\section*{Minimum TiCl$_4$ pulse for a batch of anodic alumina membranes: response to changed conditions}

\subsection*{The dose bound}

A batch of mass $m$ and specific surface area $S$ has the area $A=Sm$. We take the TiCl$_4$ half-reaction to be irreversible and self-limiting: the surface binds $q$ molecules per unit area and then stops reacting. With a uniform uptake density $q$, saturation binds
\begin{equation}
N=qSm \label{eq:N}
\end{equation}
molecules.

The precursor arrives in a carrier gas as a rectangular pulse, in a chamber that starts free of precursor. The gas is ideal, with temperature $T$ and total pressure $P$. Let $F_{\mathrm{tot}}$ be the number of molecules of all kinds fed per unit time, and $y$ the mole fraction of TiCl$_4$ in the feed. The precursor partial pressure $p$, the volumetric flow $Q$ and the precursor feed rate $F$ are then
\begin{equation}
p=yP,\qquad Q=\frac{F_{\mathrm{tot}}k_BT}{P},\qquad F=yF_{\mathrm{tot}}=\frac{pQ}{k_BT}, \label{eq:feed}
\end{equation}
where $k_B$ is the Boltzmann constant. In this convention $p$ is the partial pressure of the feed before any uptake, and $Q$ refers to the chamber conditions. A flow $Q_0$ quoted at a reference pressure $P_0$ and temperature $T_0$ corresponds to $Q=Q_0(P_0/P)(T/T_0)$.

A pulse of length $t$ admits $Ft$ molecules. The batch cannot bind more molecules than were admitted, so saturation requires $Ft\ge N$, or
\begin{equation}
t\ge t_{\min}=\frac{N}{F}=\frac{qSm\,k_BT}{pQ}. \label{eq:tmin}
\end{equation}
No rate law and no pore shape entered this bound.

\subsection*{Area of the model membrane}

The model membrane is a plate of thickness $L$ and solid density $\rho$. Straight cylindrical pores of diameter $d$ cross it without touching one another, and both faces are open to the gas. The rim is left out of the area. With $\nu$ pores per unit plate area the porosity is $\phi=\nu\pi d^2/4$. A unit area of plate has the mass $\rho L(1-\phi)$, the pore wall area $\nu\pi dL=4\phi L/d$ and the face area $2(1-\phi)$. Dividing area by mass gives
\begin{equation}
S=\frac{4\phi}{\rho d(1-\phi)}+\frac{2}{\rho L}. \label{eq:S}
\end{equation}
The two terms belong to the pore walls and the faces, whose areas in the batch we call $A_p$ and $A_f$. The faces hold the fraction $f=2/(\rho LS)$ of the total.

\subsection*{From the bound to a saturation time}

To find how far the required pulse lies above $t_{\min}$, we add four premises.
\begin{enumerate}
\item The chamber is well mixed, with precursor number density $n$. The same flow $Q$ enters and leaves, and the chamber walls take up nothing.
\item The amount of precursor stored in the gas phase is set to zero in all balances, so the gas is quasi-steady.
\item A bare surface binds precursor instantly. Each pore then saturates behind two sharp fronts, one advancing from each mouth.
\item Transport in the pores is Knudsen diffusion, with the long-tube coefficient $D=d\bar v/3$ at every depth and no entrance resistance. Here $\bar v=\sqrt{8k_BT/(\pi M)}$ is the mean speed of a molecule of mass $M$.
\end{enumerate}

The feed has the density $n_0=p/(k_BT)$. As long as part of a face is bare, it holds $n$ at zero and takes the whole feed. The faces therefore saturate first, in the time $t_f=qA_f/F$.

After that, let each front stand at depth $x$. The density falls linearly from $n$ at the mouth to zero at the front, and the diffusion current saturates fresh wall:
\begin{equation}
q\pi d\,\frac{dx}{dt}=\frac{\pi d^2}{4}\,\frac{Dn}{x}. \label{eq:front}
\end{equation}
In terms of the saturated fraction of the pore wall, $\theta=2x/L$, this reads $n/n_0=2t_D\,\theta\,d\theta/dt$, with the diffusion time
\begin{equation}
t_D=\frac{qL^2}{2dDn_0}=\frac{3}{8}\left(\frac{L}{d}\right)^2\frac{q\sqrt{2\pi Mk_BT}}{p}. \label{eq:tD}
\end{equation}
The chamber balance is $Q(n_0-n)=qA_p\,d\theta/dt$. Divide it by $Qn_0=F$, write $t_p=qA_p/F$ and insert $n/n_0$:
\begin{equation}
(t_p+2t_D\theta)\,\frac{d\theta}{dt}=1,\qquad t=t_f+t_p\theta+t_D\theta^2. \label{eq:theta}
\end{equation}
The fronts meet at $\theta=1$. Since $t_f+t_p=t_{\min}$, the saturation time is
\begin{equation}
t_{\mathrm{sat}}=t_{\min}+t_D. \label{eq:tsat}
\end{equation}
The number of molecules pumped away up to that moment is $\int Qn\,dt=F\int_0^1 2t_D\theta\,d\theta=Ft_D$. The fraction of the dose that ends up on the batch is thus
\begin{equation}
w=\frac{N}{Ft_{\mathrm{sat}}}=\frac{t_{\min}}{t_{\mathrm{sat}}}. \label{eq:w}
\end{equation}

\subsection*{The reference run}

The model membrane has the assumed parameters $d=50$~nm, $L=50$~$\mu$m, $\phi=0.3$, $\rho=3$~g/cm$^3$ and $q=2$~nm$^{-2}$. All results below belong to this model. The run uses $m=1$~g, $T=450$~K, $p=5$~Pa and $Q=1000$~cm$^3$/s, and a TiCl$_4$ molecule has the mass $M=189.7$~amu.

Equation~\eqref{eq:S} gives $S=11.4$~m$^2$/g, of which the faces supply 0.117\,\%. The batch binds $N=2.29 \times 10^{19}$ molecules, or 7.21~mg of TiCl$_4$. The times are $t_{\min}=28.4$~s, $t_D=16.6$~s and $t_{\mathrm{sat}}=45.1$~s. Hence $w=0.631$, which is close to $5/8$.

\subsection*{Question}

Start from the reference run and make one change at a time, keeping $q$ and all premises. In which direction, and by what factor, do $t_{\min}$ and $t_{\mathrm{sat}}$ move? Predict first, then calculate.
\begin{itemize}
\item[(a)] Twice as many membranes are loaded.
\item[(b)] The partial pressure $p$ is doubled at fixed $Q$.
\item[(c)] The flow $Q$ is doubled at fixed $p$.
\item[(d)] The pump is throttled until $P$ doubles, with the molar feeds fixed.
\item[(e)] The temperature is raised to 500~K at fixed $p$ and $Q$.
\item[(f)] The temperature is raised to 500~K at fixed molar feeds and fixed $P$.
\item[(g)] The batch is replaced by the same mass of membranes half as thick.
\item[(h)] The batch is replaced by the same mass of membranes with 60~nm pores, at the same porosity and thickness.
\item[(i)] The pores of the original membranes are etched open to 60~nm, at fixed pore number and thickness.
\end{itemize}

\subsection*{Prediction by reasoning}

Write $r_{\min}$, $r_D$ and $r_{\mathrm{sat}}$ for the ratios of the new times to the reference times. Equations~\eqref{eq:tsat} and~\eqref{eq:w} give
\begin{equation}
r_{\mathrm{sat}}=w\,r_{\min}+(1-w)\,r_D, \label{eq:ratio}
\end{equation}
with $w$ taken from the reference run. For $r_{\min}$, ask what happens to the total area and to the number of molecules fed per second. For $r_D$, use the proportionality $t_D\propto(L/d)^2\sqrt{T}/p$. In the estimates we set $w=5/8$ and leave out the faces.

\paragraph{(a) Double load.} The area doubles at the same feed, so $t_{\min}$ doubles. The diffusion time does not contain the number of pores and stays the same. The saturation time rises by the factor $1+w\approx1.62$.

\paragraph{(b) Double partial pressure.} The feed rate doubles, and so does the density $n_0$ that drives diffusion. Both times halve, and $t_{\mathrm{sat}}$ halves with them for any $w$.

\paragraph{(c) Double flow.} The feed rate doubles at the same $n_0$. The bound halves while $t_D$ stays, so $t_{\mathrm{sat}}$ falls by the factor $1-w/2\approx0.69$.

\paragraph{(d) Throttled pump.} By Eq.~\eqref{eq:feed}, $p$ doubles and $Q$ halves. The same number of molecules arrives per second, so the bound does not move. The doubled $n_0$ halves $t_D$, and $r_{\mathrm{sat}}=(1+w)/2\approx0.81$.

\paragraph{(e) Hotter, at fixed $p$ and $Q$.} The temperature rises by $1/9$. The same volume flow now carries fewer molecules, and $t_{\min}$ rises by $1/9$. In the pores the lower density is partly offset by the higher speed, so $t_D$ rises as $\sqrt{T}$, by $1/18$ to first order. The relative rise of $t_{\mathrm{sat}}$ is about $(1+w)/18$, or 9\,\%.

\paragraph{(f) Hotter, at fixed molar feeds.} The gas expands, and $Q$ grows in proportion to $T$ at constant $p$. This cancels the factor $T$ in Eq.~\eqref{eq:tmin}, so the bound does not move. The diffusion time changes as in (e), and $t_{\mathrm{sat}}$ rises by about $(1-w)/18$, or 2\,\%.

\paragraph{(g) Thinner membranes.} The same mass now contains twice as many pores of half the length. The wall area is unchanged, and so is the estimate of $t_{\min}$. The diffusion time falls to a quarter, giving $r_{\mathrm{sat}}\approx w+(1-w)/4\approx0.72$.

\paragraph{(h) Wider pores at the same porosity.} The diameter grows by the factor $6/5$. Each pore has $6/5$ of its former wall area, but the number of pores falls by the factor $(5/6)^2$. Thus $r_{\min}\approx5/6$ and $r_D=(5/6)^2$. Both times fall, and $r_{\mathrm{sat}}\approx0.78$.

\paragraph{(i) Wider pores by etching.} The number of pores is now fixed, so the wall area grows and $r_{\min}\approx6/5$. The bound moves in the opposite direction to (h), although the final diameter is the same. Again $r_D=(5/6)^2$. In units of the reference $t_{\mathrm{sat}}$, the bound adds $w/5\approx0.125$ and diffusion removes $(1-w)[1-(5/6)^2]\approx0.115$. The two nearly cancel, and we expect a rise of about 1\,\%.

\subsection*{Calculation}

Each row below follows from Eqs.~\eqref{eq:tmin}, \eqref{eq:S}, \eqref{eq:tD} and~\eqref{eq:tsat} with the changed inputs and with the faces included. For (i), primes mark the values after etching. The porosity becomes $\phi'=\phi(d'/d)^2=0.432$ and the mass becomes $m'=m(1-\phi')/(1-\phi)=0.811$~g.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Change & $t_{\min}$ (s) & $t_D$ (s) & $t_{\mathrm{sat}}$ (s) & $r_{\min}$ & $r_{\mathrm{sat}}$ & estimate of $r_{\mathrm{sat}}$\\
\hline
reference & 28.4 & 16.6 & 45.1 & 1 & 1 & 1\\
(a) load & 56.9 & 16.6 & 73.5 & 2.000 & 1.631 & 1.625\\
(b) pressure & 14.2 & 8.3 & 22.5 & 0.500 & 0.500 & 0.500\\
(c) flow & 14.2 & 16.6 & 30.9 & 0.500 & 0.685 & 0.688\\
(d) throttle & 28.4 & 8.3 & 36.8 & 1.000 & 0.815 & 0.812\\
(e) $T$, fixed $p$, $Q$ & 31.6 & 17.5 & 49.1 & 1.111 & 1.090 & 1.090\\
(f) $T$, fixed feeds & 28.4 & 17.5 & 46.0 & 1.000 & 1.020 & 1.021\\
(g) thinner & 28.5 & 4.2 & 32.6 & 1.001 & 0.724 & 0.719\\
(h) wider, same $\phi$ & 23.7 & 11.6 & 35.3 & 0.834 & 0.782 & 0.781\\
(i) etched & 34.1 & 11.6 & 45.7 & 1.200 & 1.013 & 1.010\\
\hline
\end{tabular}
\end{center}

All nine estimates of $r_{\mathrm{sat}}$ have the right direction and lie within 1\,\% of the calculated ratio. In (g) the bound rises by the factor $1+f$, because twice as many plates have twice the face area. In (i), $S$ grows by the factor 1.48 while the mass shrinks by the factor 0.811. Combining the new $S$ with the mass weighed before etching would therefore overestimate the bound by 23\,\%.

The near cancellation in (i) comes from a minimum. With the faces left out, etching by a factor $s=d'/d$ turns the saturation time into $s\,t_{\min}+t_D/s^2$, where both times are those of the reference run. This function is convex, and its derivative vanishes at
\begin{equation}
s_*=\left(\frac{2t_D}{t_{\min}}\right)^{1/3}. \label{eq:sstar}
\end{equation}
The corresponding diameter is 52.7~nm, between the initial and final diameters. Etching first shortens the required pulse and then lengthens it.

\subsection*{Choosing between more flow and more pressure}

Doubling the flow saves $t_{\min}/2$, and throttling to twice the pressure saves $t_D/2$. The savings are equal when $t_{\min}=t_D$, which by Eqs.~\eqref{eq:tmin} and~\eqref{eq:tD} happens at the batch mass
\begin{equation}
m_*=\frac{3}{8}\left(\frac{L}{d}\right)^2\frac{Q}{S}\sqrt{\frac{2\pi M}{k_BT}}. \label{eq:mstar}
\end{equation}
This mass is independent of $p$ and $q$, and it fixes the utilisation through $w=m/(m+m_*)$. As $m/m_*$ grows, $w$ tends to one and the ratio of the saturation time to the bound tends to one as well.

The two changes trade places at $m_*$, where the curves of $r_{\mathrm{sat}}$ against batch mass cross at $3/4$; both are taken relative to a run of the same mass with the model membrane at $T=450$~K, $p=5$~Pa and $Q=1000$~cm$^3$/s. A much lighter batch is limited by diffusion, so throttling nearly halves its saturation time and more flow hardly helps. A much heavier batch is limited by the feed, and the roles are reversed.

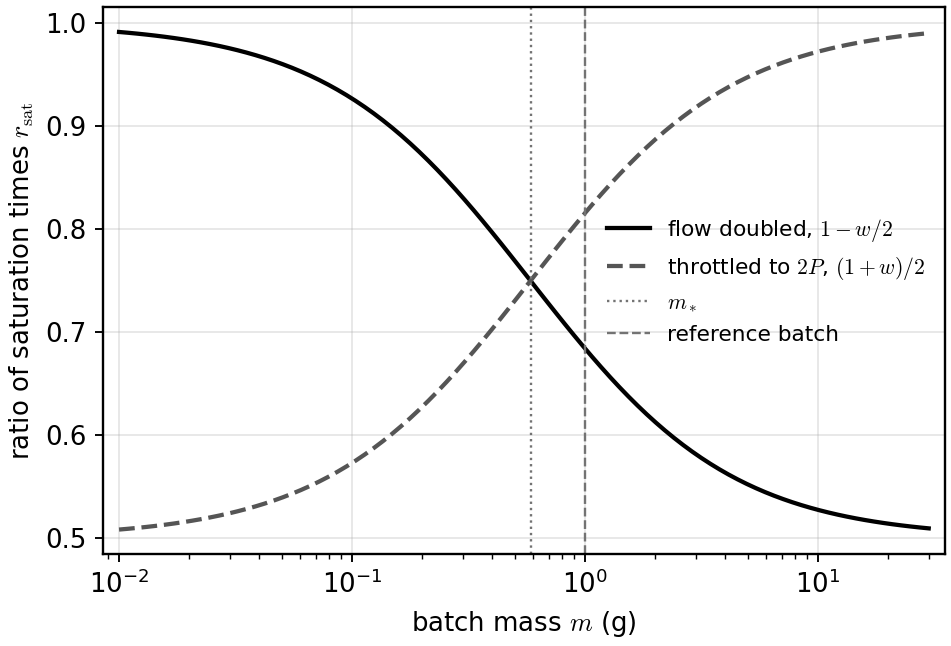

For the reference conditions $m_*=0.585$~g. Our batch is heavier, so doubling the flow saves more time than throttling. The precursor spent per pulse, $Ft_{\mathrm{sat}}$, orders the two changes the other way: doubling the flow multiplies it by $2-w=1.37$, while throttling multiplies it by $(1+w)/2=0.815$.